\section*{Silica colloids in ammonia solution: how does the solubility respond?}

Silica colloids are in equilibrium with an ammonia solution of pH 10 at 298 K. Five changes are made, each from this same starting state:
\begin{enumerate}
\item[(a)] the pH is raised by one unit;
\item[(b)] the pH is lowered by one unit;
\item[(c)] the colloid radius is halved at fixed pH;
\item[(d)] the amount of colloid is doubled at fixed pH and radius;
\item[(e)] the total ammonia is doubled, and the pH is left to adjust.
\end{enumerate}
In which direction does the total dissolved silica $S$ move, and by what factor? Cover the text below each question until you have an answer.

\subsection*{The model}

Dissolved silica is monomeric: neutral $\mathrm{Si(OH)_4}$ and its two successive anions, of charge $-1$ and $-2$. Solutes are ideal, and water has unit activity. With $c^\circ=1000$ mol\,m$^{-3}$, let $h=[\mathrm{H^+}]/c^\circ$ and $\mathrm{pH}=-\log_{10}h$. The acid constants $K_1$ and $K_2$ are dimensionless.

Equilibrium with the solid fixes the neutral concentration at $S_0$, whatever the pH. Mass action then gives the anion concentrations $S_0K_1/h$ and $S_0K_1K_2/h^2$. Their sum with $S_0$ is
\begin{equation}
S=S_0E,\qquad E=1+\frac{K_1}{h}+\frac{K_1K_2}{h^2}.
\label{eq:S}
\end{equation}
The assumed parameters are $\mathrm{p}K_1=9.8$, $\mathrm{p}K_2=13$ and $S_0=2$ mol\,m$^{-3}$ at the starting radius. All numerical results below belong to this model. At the start, $E=2.59$ and $S=5.17$ mol\,m$^{-3}$.

\subsection*{Changes (a) and (b): one pH unit up or down}

In both cases an added acid or base sets the pH, and its ions do not bind silica.

\textbf{Predict.} Will the step up multiply $S$ by the same factor by which the step down divides it?

\textbf{Reason.} In \eqref{eq:S}, the term for charge $-z$ varies as $10^{z\,\mathrm{pH}}$. Differentiating at constant $S_0$ gives
\begin{equation}
\frac{d\log_{10}S}{d\,\mathrm{pH}}
=\bar n
=\frac{K_1/h+2K_1K_2/h^2}{E}.
\label{eq:n}
\end{equation}
The slope is the mean number of protons lost per dissolved silica unit. It is positive, so $S$ rises with pH. A second differentiation gives
\begin{equation}
\frac{d\bar n}{d\,\mathrm{pH}}
=\ln 10\,\left(\overline{z^2}-\bar n^{\,2}\right)>0,
\label{eq:var}
\end{equation}
where the bar denotes an average over the three dissolved species. The bracket is a variance, and it is positive because all three species are present. The slope therefore grows with pH. A step up multiplies $S$ by more than $10^{\bar n}$, while a step down divides it by less than $10^{\bar n}$.

\textbf{Calculate.} Here $\bar n=0.614$ and $10^{\bar n}=4.11$. For the step up, $K_1/h$ grows tenfold and $K_1K_2/h^2$ a hundredfold. The result is
\begin{equation}
\frac{S_{\rm up}}{S}=6.58,\qquad
\frac{S_{\rm down}}{S}=0.448.
\end{equation}
The step down divides $S$ by 2.23, a smaller factor than the step up provides.

\textbf{Predict.} Can further acidification continue to remove silica at this rate?

\textbf{Reason and calculate.} No: the neutral term remains, so $S$ cannot fall below $S_0$. At pH 8, $E=1.016$. Any further lowering of the pH can therefore remove less than 1.56\% of the silica dissolved there. This is the nearly flat part of the curve. At $\mathrm{pH}=\mathrm{p}K_1$, by contrast, \eqref{eq:n} gives a slope greater than $1/2$, and \eqref{eq:var} makes it steeper still above that pH.

The curve of $S$ flattens towards $S_0$ at low pH and steepens at high pH, so both one-unit steps end above the tangent drawn through the starting state. Plotted is $S$ from \eqref{eq:S} on a logarithmic scale against pH, with $S_0=2$ mol\,m$^{-3}$, $\mathrm{p}K_1=9.8$ and $\mathrm{p}K_2=13$ held fixed; the tangent has the slope $\bar n=0.614$.

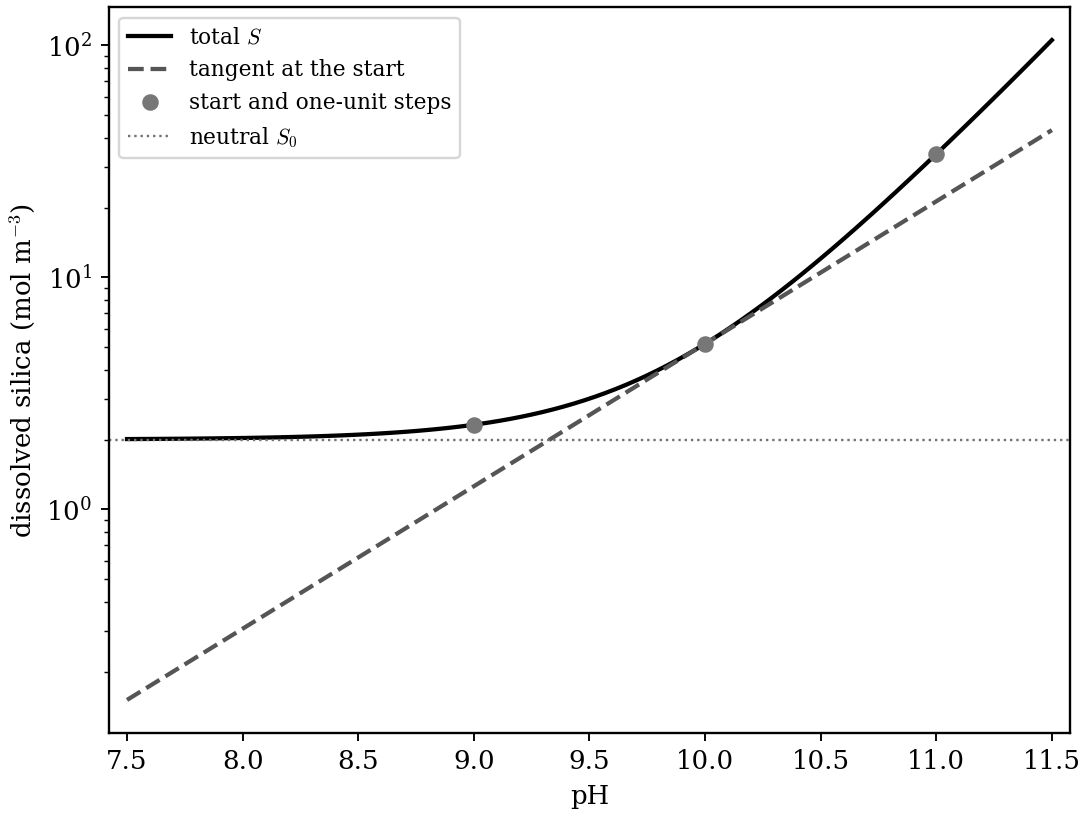

\subsection*{Change (c): half the radius}

The colloids are now treated as uncharged spheres of equal radius $r$, with an interfacial free energy $\gamma$ independent of size and pH. The stated radii are those at equilibrium.

\textbf{Predict.} Which factor in \eqref{eq:S} changes, $S_0$ or $E$?

\textbf{Reason.} The pH is fixed, so $E$ is fixed. For a sphere, $dA/dV=2/r$. Adding one mole of solid to such spheres at essentially constant radius therefore costs a surface free energy $2\gamma V_m/r$, where $V_m$ is the molar volume of the solid. This raises the chemical potential of the solid, and the neutral solute must match it:
\begin{equation}
S_0(r)=S_0(\infty)\exp\left(\frac{\ell}{r}\right),
\qquad \ell=\frac{2\gamma V_m}{RT}.
\label{eq:r}
\end{equation}
Going from $r$ to $r/2$ adds $\ell/r$ to the exponent. Both $S_0$ and $S$ rise by the factor $\exp(\ell/r)$.

\textbf{Calculate.} Take assumed values $\gamma=0.05$ J\,m$^{-2}$, $V_m=25$ cm$^3$\,mol$^{-1}$ and a starting radius of 10 nm. Then $\ell=1.01$ nm. Halving the radius to 5 nm multiplies $S$ by 1.11. The ratio $S/S_0(r)$ stays at 2.59.

\subsection*{Change (d): twice as much colloid}

\textbf{Predict.} Does twice the solid give twice the dissolved silica?

\textbf{Reason and calculate.} The amount of solid does not appear in \eqref{eq:S} or \eqref{eq:r}. With pH and radius fixed and solid still present, $S$ is unchanged: the factor is 1.

\subsection*{Change (e): twice the total ammonia}

The solution now contains ammonia, silica and water, with no other source of ions. The radius is held at its starting value.

\textbf{Predict.} Will $1/h$ double when the ammonia doubles?

\textbf{Reason.} Let $x=1/h$, $s_0=S_0/c^\circ$, and let $K_w$ be the ion product of water. Charge balance gives the ammonium concentration, divided by $c^\circ$, as
\begin{equation}
Q(x)=K_wx+s_0\left(K_1x+2K_1K_2x^2\right)-\frac1x .
\label{eq:Q}
\end{equation}
With $K_a$ the acid constant of ammonium, the total ammonia divided by $c^\circ$ is
\begin{equation}
N(x)=(1+K_ax)\,Q(x).
\label{eq:N}
\end{equation}
Both factors increase with $x$ and are positive here, so more ammonia means a larger $x$ and a larger $S$. For any $\lambda>1$,
\begin{equation}
Q(\lambda x)-\lambda Q(x)
=2s_0K_1K_2(\lambda^2-\lambda)x^2
+\left(\lambda-\frac1\lambda\right)\frac1x>0 .
\end{equation}
The factor $1+K_ax$ also grows, so $N(\lambda x)>\lambda N(x)$. Doubling $x$ would thus require more than double the ammonia. Doubling the ammonia therefore raises $x$ by a factor between 1 and 2, and the pH by less than $\log_{10}2$. Inserting $2x$ in \eqref{eq:S} gives an upper bound of 1.61 on the factor for $S$.

\textbf{Calculate.} Assume $\mathrm{p}K_a=9.2$ and $\mathrm{p}K_w=14$. The starting state then contains 23.9 mol\,m$^{-3}$ of total ammonia. Solving $N(\lambda x)=2N(x)$ gives $\lambda=1.44$ and a new pH of 10.16. From \eqref{eq:S}, $S$ rises by a factor of 1.27, below the bound.

\subsection*{Check your predictions}

\begin{center}
\begin{tabular}{llc}
Change & Direction of $S$ & $S_{\rm new}/S$\\
\hline
(a) pH up one unit & up & 6.58\\
(b) pH down one unit & down & 0.448\\
(c) radius halved & up & 1.11\\
(d) colloid amount doubled & none & 1\\
(e) total ammonia doubled & up & 1.27
\end{tabular}
\end{center}

Changes (a), (b) and (e) act through $E$, and change (c) acts through $S_0$. Change (d) alters neither.